The Lee–Huang–Yang energy of a dilute Bose gas

Consider N identical spinless bosons of mass m at zero temperature in a periodic box of volume V. The limit N, V → ∞ is taken at fixed density n = N/V, so that (1/V)Σ_k becomes ∫d³k/(2π)³. A prime on a sum excludes k = 0. The particles repel in pairs, with s-wave scattering length a > 0. Define

e_k = (1/2)ħ²k²/m,  g = 4πħ²a/m,  k₀ = √(8πna).  (1)

At the wave number k₀ the kinetic energy e_k equals gn. The gas is dilute when k₀a = √(8πna³) ≪ 1. To first order in this parameter the ground-state energy E is given by the Lee–Huang–Yang formula

E/N = (2πħ²an/m)[1 + (128/(15√π)) √(na³)].  (2)

We derive it first by diagonalising a Hamiltonian in Fock space, and then by solving the Schrödinger equation in coordinate space with a product of pair functions. Both routes use the variable x = k/k₀, for which e_k = gn x², and the relation

k₀³/n = 16√2 π^(3/2) √(na³).  (3)

First route: the Bogoliubov transformation

Let b_k† create a particle of momentum ħk, with [b_k, b_q†] = δ_kq. Replace the potential by a contact interaction of strength g_Λ, acting among modes with wave number below a cutoff Λ:

H = Σ_k e_k b_k† b_k + (1/2)(g_Λ/V) Σ_kpq b_(k+q)† b_(p−q)† b_p b_k.  (4)

The strength is fixed by requiring the two-body scattering amplitude at zero energy, the T matrix, to equal g. Two particles at rest scatter through intermediate states (k, −k) of energy 2e_k, so the Lippmann–Schwinger equation reads

g = g_Λ − g_Λ g (1/V) Σ′_k 1/(2e_k).

The cut-off sum (1/V)Σ′ 1/(2e_k) equals mΛ/(2π²ħ²). Hence g_Λ = g/(1 − 2aΛ/π), and for aΛ ≪ 1

g_Λ = g + (g²/V) Σ′_k 1/(2e_k),  (5)

with a relative error of order (aΛ)².

Assume that the mode k = 0 holds N₀ particles, with N − N₀ ≪ N, and replace b_0 and b_0† by √N₀. Momentum conservation forbids terms with a single operator of nonzero momentum. Dropping those with three or four such operators leaves the interaction

(1/2)g_Λ N₀²/V + (1/2)(g_Λ N₀/V) Σ′_k (4 b_k† b_k + b_k† b_(−k)† + b_k b_(−k)).

The particle number is fixed by N₀ = N − Σ′ b_k† b_k. To the same order, N₀² = N(N − 2Σ′ b_k† b_k) in the first term and N₀ = N in the second. With B = g_Λ n and A_k = e_k + B,

H = g_Λ nN/2 + Σ′_k [A_k b_k† b_k + (B/2)(b_k† b_(−k)† + b_k b_(−k))].  (6)

Introduce new operators c_k through

b_k = cosh θ_k c_k − sinh θ_k c_(−k)†,

with θ_k real and even in k. They obey Bose commutation relations because cosh²θ − sinh²θ = 1. After substitution, the coefficient of c_k† c_(−k)† + c_k c_(−k) is (B cosh 2θ_k − A_k sinh 2θ_k)/2. It vanishes for

cosh 2θ_k = A_k/E_k,  sinh 2θ_k = B/E_k,  E_k = √(A_k² − B²) = √(e_k² + 2Be_k).

The coefficient of c_k† c_k is then A_k cosh 2θ_k − B sinh 2θ_k = E_k. Bringing the new operators into normal order leaves the constant A_k sinh²θ_k − B sinh θ_k cosh θ_k = (E_k − A_k)/2 for each k. Thus

H = g_Λ nN/2 + (1/2) Σ′_k (E_k − A_k) + Σ′_k E_k c_k† c_k.  (7)

Since E_k > 0, the ground state is the vacuum of the c_k, and its energy is the sum of the first two terms.

At large k the summand E_k − A_k tends to −B²/(2e_k), so the second term is of order aΛ relative to the first. We therefore insert (5) in the first term and put g_Λ = g in the second, again with a relative error of order (aΛ)². The result is

E/V = gn²/2 + (1/2)(1/V) Σ′_k [E_k − e_k − gn + (gn)²/(2e_k)],  (8)

where now E_k = √(e_k² + 2gn e_k). The last term in the bracket comes from (5) and cancels the part of the sum that grows with Λ. In terms of x,

E/V = gn²/2 + (gn k₀³/(4π²)) I,

I = ∫ [x³√(x² + 2) − x⁴ − x² + 1/2] dx,

with x running from 0 to Λ/k₀. An antiderivative is

F(x) = (x² + 2)^(5/2)/5 − (2/3)(x² + 2)^(3/2) − x⁵/5 − x³/3 + x/2.

At large x the terms in x⁵, x³ and x cancel, leaving F ≈ −1/(2x). At the lower limit F(0) = −8√2/15. For Λ ≫ k₀, therefore, I = 8√2/15. By (3), the ratio of the correction to the leading term gn²/2 is

k₀³I/(2π²n) = (128/(15√π)) √(na³).

Since gn/2 = 2πħ²an/m, this is (2).

The correction is of order k₀a. The cutoff has introduced relative errors in the energy of order (aΛ)² and (k₀a)(k₀/Λ). Both are small compared with the correction if

k₀ ≪ Λ ≪ √(k₀/a),  (9)

and such a Λ exists in the limit k₀a → 0.

The same ground state has the occupations ⟨b_k† b_k⟩ = sinh²θ_k = (A_k/E_k − 1)/2. The fraction of particles outside the condensate is

(N − N₀)/N = (k₀³/(4π²n)) ∫₀^∞ [x(x² + 1)/√(x² + 2) − x²] dx = (8/(3√π)) √(na³).  (10)

Here the integral equals √2/3, as follows from the antiderivative (x² + 2)^(3/2)/3 − √(x² + 2) − x³/3.

Second route: a product of pair functions

Keep the potential itself, and take it to be a bounded, spherical function v(r) ≥ 0 that vanishes beyond a range r₀ of the order of a. The Hamiltonian is

H = −(1/2)(ħ²/m) Σ_i ∇_i² + Σ_(i<j) v(r_ij),

where r_ij is the separation of particles i and j. Its ground state is positive and symmetric. We seek it in the form

Ψ = exp[Σ_(i<j) w(r_ij)],

with w real, even and periodic. Fourier components are defined by w_k = ∫w(r) exp(−ik·r) d³r, and likewise for other functions. Using ∇²Ψ/Ψ = ∇² ln Ψ + |∇ ln Ψ|² for each particle gives

HΨ/Ψ = Σ_(i<j) [W(r_ij) − (ħ²/m)∇²w(r_ij)] − (1/2)(ħ²/m) Σ_ijl ∇w(r_ij)·∇w(r_il),  (11)

where the last sum runs over ordered triples of distinct particles and

W = v − (ħ²/m)|∇w|².  (12)

The Schrödinger equation demands that (11) be the constant E.

Each term of the triple sum contains a part that depends on the two particles j and l alone. It is the average over the position of particle i,

(1/V) ∫∇w(r_ij)·∇w(r_il) d³r_i = (1/V²) Σ_k k² w_k² exp(ik·r_jl).

Each unordered pair j, l occurs twice, with N − 2 choices of i. Putting (N − 2)/V = n, we obtain

HΨ/Ψ = (1/V) Σ_(j<l) Σ_k [W_k + 2e_k w_k − 2n e_k w_k²] exp(ik·r_jl) + Q.

The remainder Q is a sum of three-body terms, each of which averages to zero over any one of its three positions. The approximation of this route is to drop Q. The rest is constant if the bracket vanishes for every k ≠ 0, and the term k = 0 then gives the energy:

W_k + 2e_k w_k − 2n e_k w_k² = 0,  (13)

E/N = nW_0/2,  W_0 = ∫W d³r.  (14)

At zero density, (13) says W = (ħ²/m)∇²w. By (12) this is the two-body equation −(ħ²/m)∇²f + vf = 0 for f = exp w. Its solution is f = 1 − a/r for r > r₀, which defines a. Write φ = ln f for this solution and W° for the corresponding W. At large distances φ ≈ −a/r, so Gauss's theorem gives

∫W° d³r = (ħ²/m) 4πa = g.

To leading order, (14) thus yields E/N = gn/2. For kr₀ ≪ 1 the tail of φ gives φ_k = −4πa/k² = −g/(2e_k), and hence W°_k = −2e_k φ_k = g.

At finite density we solve (13) by iteration, starting from W_k = g at long wavelengths. With y = −n w_k it becomes

2x² y(1 + y) = 1,  y = [√(1 + 2/x²) − 1]/2.  (15)

The root has been chosen so that w_k → φ_k as n → 0. The two-body solution corresponds to y° = −nφ_k = 1/(2x²).

The next step is to recompute W_0 from (12). The potential cancels on subtracting the two-body value:

W_0 − g = −(ħ²/m) ∫(|∇w|² − |∇φ|²) d³r.  (16)

Before using (15) here we must estimate the contribution of short distances. Take a ball of radius R with r₀ ≪ R ≪ 1/k₀, and write w = φ + δ inside it. To first order in n, (13) in coordinate space reads

(ħ²/m) ∇·(f²∇δ) = −f²P,

where P(r) has the Fourier components 2n e_k φ_k². The function P is finite at r = 0 and equals nga/r for r ≫ r₀. Radial integration gives a slope dδ/dr that is finite, proportional to n, and equal to −2πna² for r ≫ r₀. We hold the potential fixed as k₀a → 0, so that R/r₀ can be made arbitrarily large. With dφ/dr ≈ a/r² for r ≫ r₀, the ball then contributes to (16), to leading order in r₀/R, the amount

16π²(ħ²/m) na³R = g k₀²aR/2.

This is smaller than gk₀a by a factor of order k₀R. The long-wavelength forms have the same slopes a/r² and −2πna², so extending them to r = 0 makes an error of the same small order. To order gk₀a we may therefore use them in all of (16).

Parseval's theorem now gives

W_0 − g = (2/n²) ∫e_k (y°² − y²) d³k/(2π)³ = (g k₀³/(π²n)) J,

J = ∫₀^∞ x⁴(y°² − y²) dx.

By (15), x⁴y² = 1/[4(1 + y)²], while x⁴y°² = 1/4. Take y as the variable, with x = [2y(1 + y)]^(−1/2), and integrate by parts. The boundary terms vanish at both ends, and Euler's beta integral remains:

J = (1/4) ∫₀^∞ [1 − (1 + y)^(−2)] dx
 = (1/(2√2)) ∫₀^∞ y^(−1/2) (1 + y)^(−7/2) dy
 = (1/(2√2)) Γ(1/2)Γ(3)/Γ(7/2) = 4√2/15.

With (3) we find

W_0 = g[1 + (128/(15√π)) √(na³)],  (17)

and (14) again gives (2).

Chemical potential and a numerical example

The two terms of E/V are proportional to n² and n^(5/2). Differentiating at fixed a gives

μ = ∂(E/V)/∂n = gn[1 + (32/3) √(na³/π)].  (18)

Take a model gas with the mass of rubidium-87, 86.909 amu, at the density n = 5 × 10¹⁴ cm⁻³. For its background scattering length assume the round value of 100 Bohr radii, or 5.29 nm. The following values belong to this model.

The gas parameter is na³ = 7.41 × 10⁻⁵, and 1/k₀ = 123 nm, so that k₀a = 0.0432. With h = 2πħ, the leading energy per particle is (1/2)gn/h = 1.93 kHz. Equation (2) raises it by 4.14 percent, to E/(Nh) = 2.01 kHz. Equation (18) raises the chemical potential by 5.18 percent, from gn/h = 3.87 kHz to μ/h = 4.07 kHz. By (10), 1.30 percent of the particles lie outside the condensate.

What each route assumes

Both routes assume a uniform gas of one kind of spinless boson in three dimensions, zero temperature, repulsive pair forces, the thermodynamic limit and na³ ≪ 1.

The first route assumes that the potential can be replaced by a contact interaction with the same scattering length, with a cutoff in the window (9). That the energy depends on the potential through a alone is therefore an input. The route also treats the condensate amplitude as a number and drops the terms cubic and quartic in the other modes. Equation (10) shows that its premise of a nearly full condensate is consistent with diluteness. Because it diagonalises the whole quadratic Hamiltonian, it supplies the excitation energies E_k as well.

The second route works at fixed N, without a cutoff and without a premise about the occupation of any mode. It assumes a bounded repulsive potential with a range of the order of a, held fixed as na³ → 0, and makes no expansion in the strength of that potential. The dependence on a alone emerges from Gauss's theorem and from the estimate for the ball. Its approximations are the pair-product form of Ψ, with the remainder Q dropped, and the iteration of (13) from the two-body solution. Equation (17) shows that the iteration changes W_0 by a relative amount of order k₀a. The energy (14) is the unweighted average of HΨ/Ψ over all positions, rather than an expectation value in Ψ, so the variational principle does not make it an upper bound.

The two solutions are related by 1 + 2y = E_k/e_k, which follows from (15). This relation gives

2e_k (y°² − y²) = E_k − e_k − gn + (gn)²/(2e_k),

so the integrands of the two routes agree at every k. The term (gn)²/(2e_k), which entered (8) through the relation between g_Λ and g, is the gradient term of the two-body solution that is subtracted in (16).

The scaled wave number x = k/k₀ is varied in the figure, which shows the integrands of I and of 2J; in this variable neither depends on n or a. The two curves coincide, falling from 1/2 at x = 0 to a tail 1/(2x²), and the area under them out to infinity is the I that fixes the coefficient in (2). About half of it comes from k < k₀, so the correction arises at wave numbers of the order of k₀.

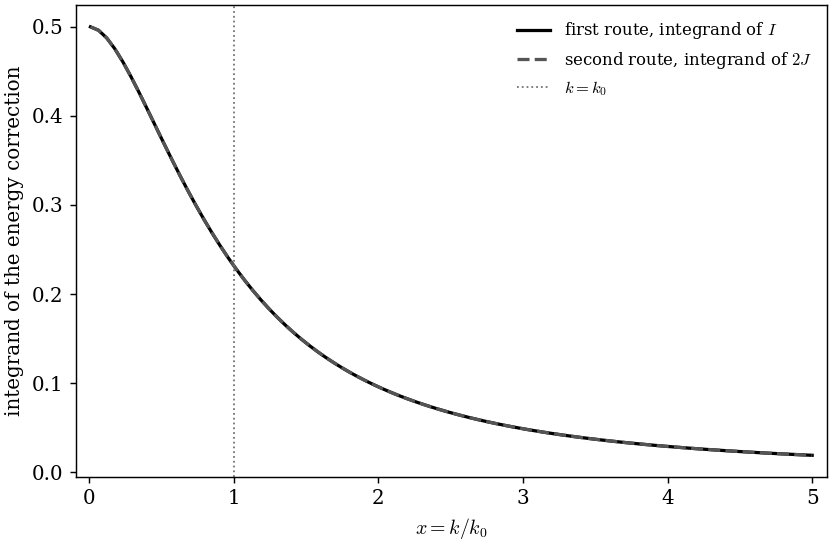

